# Three bodies in mass-scaled coordinates: limits and scales

## One mass and one angle

**Student:** A + BC has two reduced masses. How can its kinetic energy be a single Laplacian?

**Lecturer:** Take three distinguishable, nonrelativistic point masses at $\mathbf q_A,\mathbf q_B,\mathbf q_C$, with total mass $M$, and remove the centre of mass. Let $\mathbf r=\mathbf q_C-\mathbf q_B$, and let $\mathbf R$ run from A to the centre of mass of BC. These Jacobi vectors give

$$T=\tfrac12m_r\dot{\mathbf r}^2+\tfrac12m_R\dot{\mathbf R}^2,\qquad m_r=\frac{m_Bm_C}{m_B+m_C},\qquad m_R=\frac{m_A(m_B+m_C)}{M}.$$

With $\mathbf x=\sqrt{m_r/\mu}\,\mathbf r$ and $\mathbf y=\sqrt{m_R/\mu}\,\mathbf R$, both terms carry the same mass $\mu$. The operator is then $-\hbar^2\nabla^2/2\mu$, with the six-dimensional $\nabla^2=\nabla_x^2+\nabla_y^2$. We choose

$$\mu=\sqrt{m_rm_R}=\sqrt{m_Am_Bm_C/M},$$

so that $\mathbf x=\mathbf r/\lambda$ and $\mathbf y=\lambda\mathbf R$ with $\lambda=\sqrt{\mu/m_r}$, and the Jacobian is one.

**Student:** You favoured BC. After a transfer the bound pair is AB.

**Lecturer:** Then take $\mathbf r'=\mathbf q_A-\mathbf q_B$, and let $\mathbf R'$ run from the centre of mass of AB to C:

$$\mathbf r'=\frac{m_C}{m_B+m_C}\,\mathbf r-\mathbf R,\qquad \mathbf R'=\mathbf r-\frac{m_A}{m_A+m_B}\,\mathbf r'.$$

Scale these with the same $\mu$ and with $\lambda'$ built from the reduced mass of AB. Substitution gives the kinematic rotation

$$\mathbf x'=\mathbf x\cos\beta-\mathbf y\sin\beta,\qquad \mathbf y'=\mathbf x\sin\beta+\mathbf y\cos\beta,\qquad \tan\beta=\sqrt{\frac{m_BM}{m_Am_C}},$$

with $0<\beta<\pi/2$. It preserves the hyperradius $\rho=\sqrt{\mathbf x^2+\mathbf y^2}$.

Put $|\mathbf x|=\rho\sin\alpha$ and $|\mathbf y|=\rho\cos\alpha$, with $0\le\alpha\le\pi/2$. For atoms on a line in the order A, B, C, the bond lengths are

$$r_{BC}=\lambda\rho\sin\alpha,\qquad r_{AB}=\lambda'\rho\sin(\beta-\alpha).$$

They are non-negative in the wedge $0\le\alpha\le\beta$, so $\beta$ is the skew angle.

## Light and heavy middle atoms

**Student:** Three masses enter one angle. What is supposed to be small?

**Lecturer:** A dimensionless angle depends on mass ratios:

$$\frac1{\cos^2\beta}=\Big(1+\frac{m_B}{m_A}\Big)\Big(1+\frac{m_B}{m_C}\Big).$$

From here on set $m_A=m_C=m$ and $\eta=m_B/m$. Then $\lambda'=\lambda$ and $\cos\beta=1/(1+\eta)$, or

$$\beta=2\arcsin\sqrt{\frac{\eta}{2(1+\eta)}}=\frac\pi2-\arcsin\frac1{1+\eta}.$$

Expanding the first form for small $\eta$ and the second for large $\eta$ gives

$$\beta=\sqrt{2\eta}\,\Big[1-\frac{5\eta}{12}+O(\eta^2)\Big],\qquad \beta=\frac\pi2-\frac1\eta+\frac1{\eta^2}+O(\eta^{-3}).$$

A light middle atom closes the wedge, and a heavy one opens it towards a right angle. The crossover, defined by $\beta=\pi/4$, lies at $\eta=\sqrt2-1$.

For O + HO take $m$ = 15.995 amu and $m_B$ = 1.008 amu. Then $\eta$ = 0.0630 lies below the crossover, and $\beta$ = 19.83°. The leading term gives 20.34°, and the first correction brings it to 19.81°.

Compared with the exact skew angle for $m_A=m_C$, plotted against $\eta$ up to three equal masses, the leading term $\sqrt{2\eta}$ runs too high and the form with the first correction too low. The three curves nearly coincide at O + HO and separate as the middle atom grows heavier. At the crossover the leading term is 16 percent too large, while the corrected form is only 4.1 percent too small.

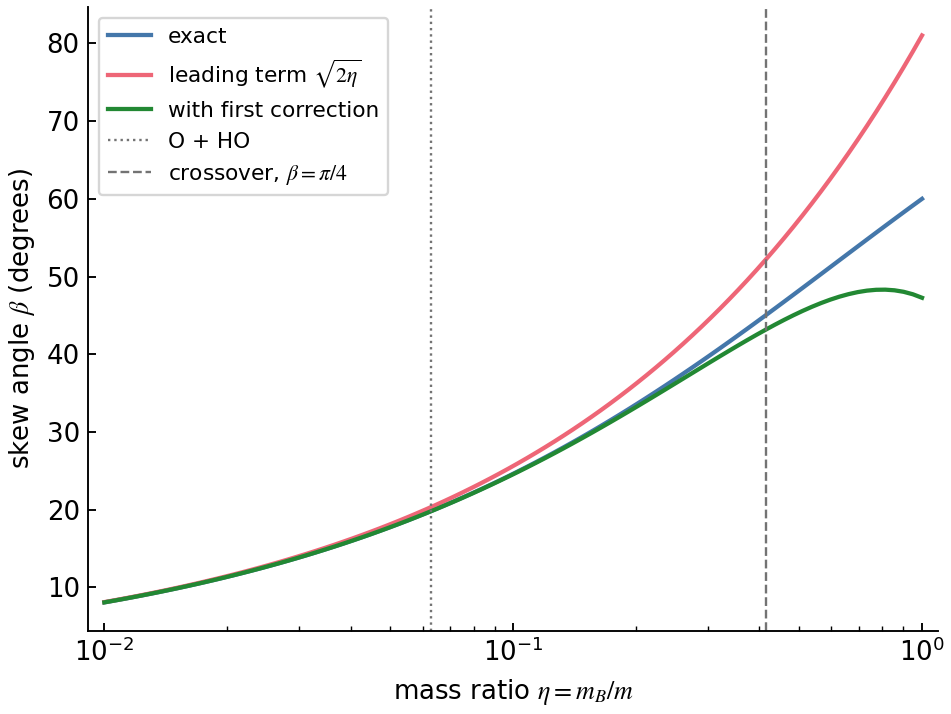

## What the hyperradius measures

**Student:** But $\mu$ was a choice, so $\rho$ cannot be a physical distance.

**Lecturer:** The product $\mu\rho^2=m_r\mathbf r^2+m_R\mathbf R^2$ is independent of that choice. Evaluate it in the third Jacobi set, with $D>0$ the A–C distance and $s$ the distance of B from their midpoint:

$$\mu\rho^2=\frac{mD^2}{2}+\frac{2\eta}{2+\eta}\,m\,s^2.$$

Since $\tan^2(\beta/2)=\eta/(2+\eta)$,

$$\rho=D\sqrt{\frac m{2\mu}}\,\sqrt{1+w^2},\qquad w=\frac{s}{D/2}\tan\frac\beta2.$$

For small $w$ the last root is $1+w^2/2+O(w^4)$, and $\rho$ follows $D$. For large $w$ it is $w+1/(2w)+O(w^{-3})$, and $\rho$ follows $s$. The crossover $w=1$ requires $s/D$ = 2.86 for O + HO.

A hydrogen on the segment between the oxygens has $s\le D/2$, so the root is at most $1/\cos(\beta/2)$. There $\rho$ is proportional to the O–O distance to within 1.5 percent.

## The barrier and its two regimes

**Student:** Without angular motion I expect no centrifugal barrier.

**Lecturer:** The volume element produces one in the reduced radial equation. Let $d\omega_1^2$ and $d\omega_2^2$ be the unit-sphere metrics for the directions of $\mathbf x$ and $\mathbf y$, with solid angles $d\Omega_1$ and $d\Omega_2$. Then

$$d\ell^2=d\rho^2+\rho^2\big(d\alpha^2+\sin^2\!\alpha\,d\omega_1^2+\cos^2\!\alpha\,d\omega_2^2\big),$$

and the product of the scale factors is

$$dV=\rho^5\sin^2\!\alpha\cos^2\!\alpha\;d\rho\,d\alpha\,d\Omega_1\,d\Omega_2.$$

The Laplace–Beltrami formula for this metric gives

$$\nabla^2=\frac1{\rho^5}\partial_\rho\,\rho^5\partial_\rho-\frac{\Lambda^2}{\rho^2},\qquad \Lambda^2=-\partial_\alpha^2-4\cot2\alpha\,\partial_\alpha+\frac{L_1^2}{\sin^2\alpha}+\frac{L_2^2}{\cos^2\alpha},$$

where $L_1,L_2$ are the two angular momenta in units of $\hbar$.

Write a harmonic homogeneous polynomial of integer degree $K\ge0$ as $\rho^KY_K$. Its vanishing Laplacian requires $\Lambda^2Y_K=K(K+4)Y_K$. Now set $\psi=\rho^{-5/2}u(\rho)Y_K$, which removes $\rho^5$ from the norm. Differentiating the prefactor adds $\tfrac52\cdot\tfrac32=\tfrac{15}4$ to the barrier. For zero potential and energy $E=\hbar^2k^2/2\mu>0$,

$$-u''+\frac{G_K}{\rho^2}u=k^2u,\qquad G_K=K(K+4)+\frac{15}4=(K+2)^2-\frac14.$$

The constant $15/4$ is the whole barrier at $K=0$, and $K(K+4)$ exceeds it from $K=1$ on. For large $K$,

$$\sqrt{G_K}=K+2-\frac1{8(K+2)}+O(K^{-3}).$$

**Student:** That barrier contains no length. How can $\rho$ be small or large?

**Lecturer:** The energy supplies the length $1/k$. The variable $z=k\rho$ obeys $z^2=2\mu\rho^2E/\hbar^2$, so it too is independent of the choice of $\mu$. The regular solution is $u=\sqrt z\,J_{K+2}(z)$, with $J$ the Bessel function. At fixed $K$ and small $z$, inserting a power series gives

$$u\propto z^{K+5/2}\Big[1-\frac{z^2}{4(K+3)}+O(z^4)\Big].$$

At large $z$, insert $e^{iz}(1+c/z)$. The terms in $z^{-2}$ cancel for $c=iG_K/2$, which is a phase correction. With the constant phase from the leading Bessel asymptotic form,

$$u\propto\cos\Big[z-\frac{\pi}{2}\Big(K+\frac{5}{2}\Big)+\frac{G_K}{2z}\Big]+O(z^{-2}).$$

The crossover between power-law growth and oscillation is the turning point $z=\sqrt{G_K}$, where the barrier equals $E$.

## Scales for the hydrogen transfer

**Student:** None of that says at which $\rho$ the hydrogen changes partners.

**Lecturer:** That needs a bond length. Take a model with an assumed O–H length $r_0$ = 1 Å, and define the collinear reactant and product valleys by $r_{BC}=r_0$ and $r_{AB}=r_0$. They lie at $\alpha_0$ and $\beta-\alpha_0$, where

$$\alpha_0=\arcsin\frac{r_0}{\lambda\rho}=\frac{r_0}{\lambda\rho}\Big[1+\frac{r_0^2}{6\lambda^2\rho^2}+O(\rho^{-4})\Big].$$

At large $\rho$ their angles approach the two edges of the wedge. They meet at $\alpha_0=\beta/2$, where $s=0$ and $D=2r_0$. This fixes a crossover radius and an energy unit:

$$\rho_c=\frac{r_0}{\lambda\sin(\beta/2)},\qquad \varepsilon=\frac{\hbar^2}{2\mu\rho_c^2}=\frac{\hbar^2}{4mr_0^2}.$$

The barrier at $\rho_c$ is $G_K\varepsilon$.

**Student:** Your energy unit has lost the hydrogen mass, yet hydrogen is what moves.

**Lecturer:** It returns through the angle. Take a two-dimensional model: collinear motion, hard walls at $\alpha=0$ and $\alpha=\beta$, and zero potential between them. The area element is $\rho\,d\rho\,d\alpha$, and the angular functions are $\sin(n\pi\alpha/\beta)$ with integer $n\ge1$. The reducing factor $\rho^{-1/2}$ contributes $-1/4$ in place of $15/4$, so the barrier at $\rho_c$ is

$$U_n=\varepsilon\Big[\frac{n^2\pi^2}{\beta^2}-\frac14\Big].$$

For small $\eta$ we have $\beta^{-2}=[1+5\eta/6+O(\eta^2)]/(2\eta)$, hence

$$U_n=\frac{n^2\pi^2\hbar^2}{2m_B(2r_0)^2}\Big[1+\Big(\frac56-\frac1{2n^2\pi^2}\Big)\eta+O(\eta^2)\Big].$$

The leading term is the energy of the hydrogen in a box of width $2r_0$. The model's numbers are:

| Quantity | Value |
|---|---|
| $\mu$ | 2.80 amu |
| $\lambda$ | 1.72 |
| $\rho_c$ | 3.38 Å |
| $\varepsilon$ | 0.0653 meV |
| Six-dimensional barrier at $K=0$ | 0.245 meV |
| Collinear $U_1$ | 5.37 meV |
| $U_1$, leading term | 5.12 meV |
| $U_1$, with first correction | 5.37 meV |

**Student:** Then which regime holds where the valleys meet?

**Lecturer:** For free six-dimensional motion at $E$ = 25 meV, the model gives $k\rho_c=\sqrt{E/\varepsilon}$ = 19.6. The condition $G_K\varepsilon<E$ reads $K<\sqrt{E/\varepsilon+1/4}-2$. Waves with $K$ up to 17 are therefore on the oscillatory side of their turning points at $\rho_c$, and those with higher $K$ are under their barriers.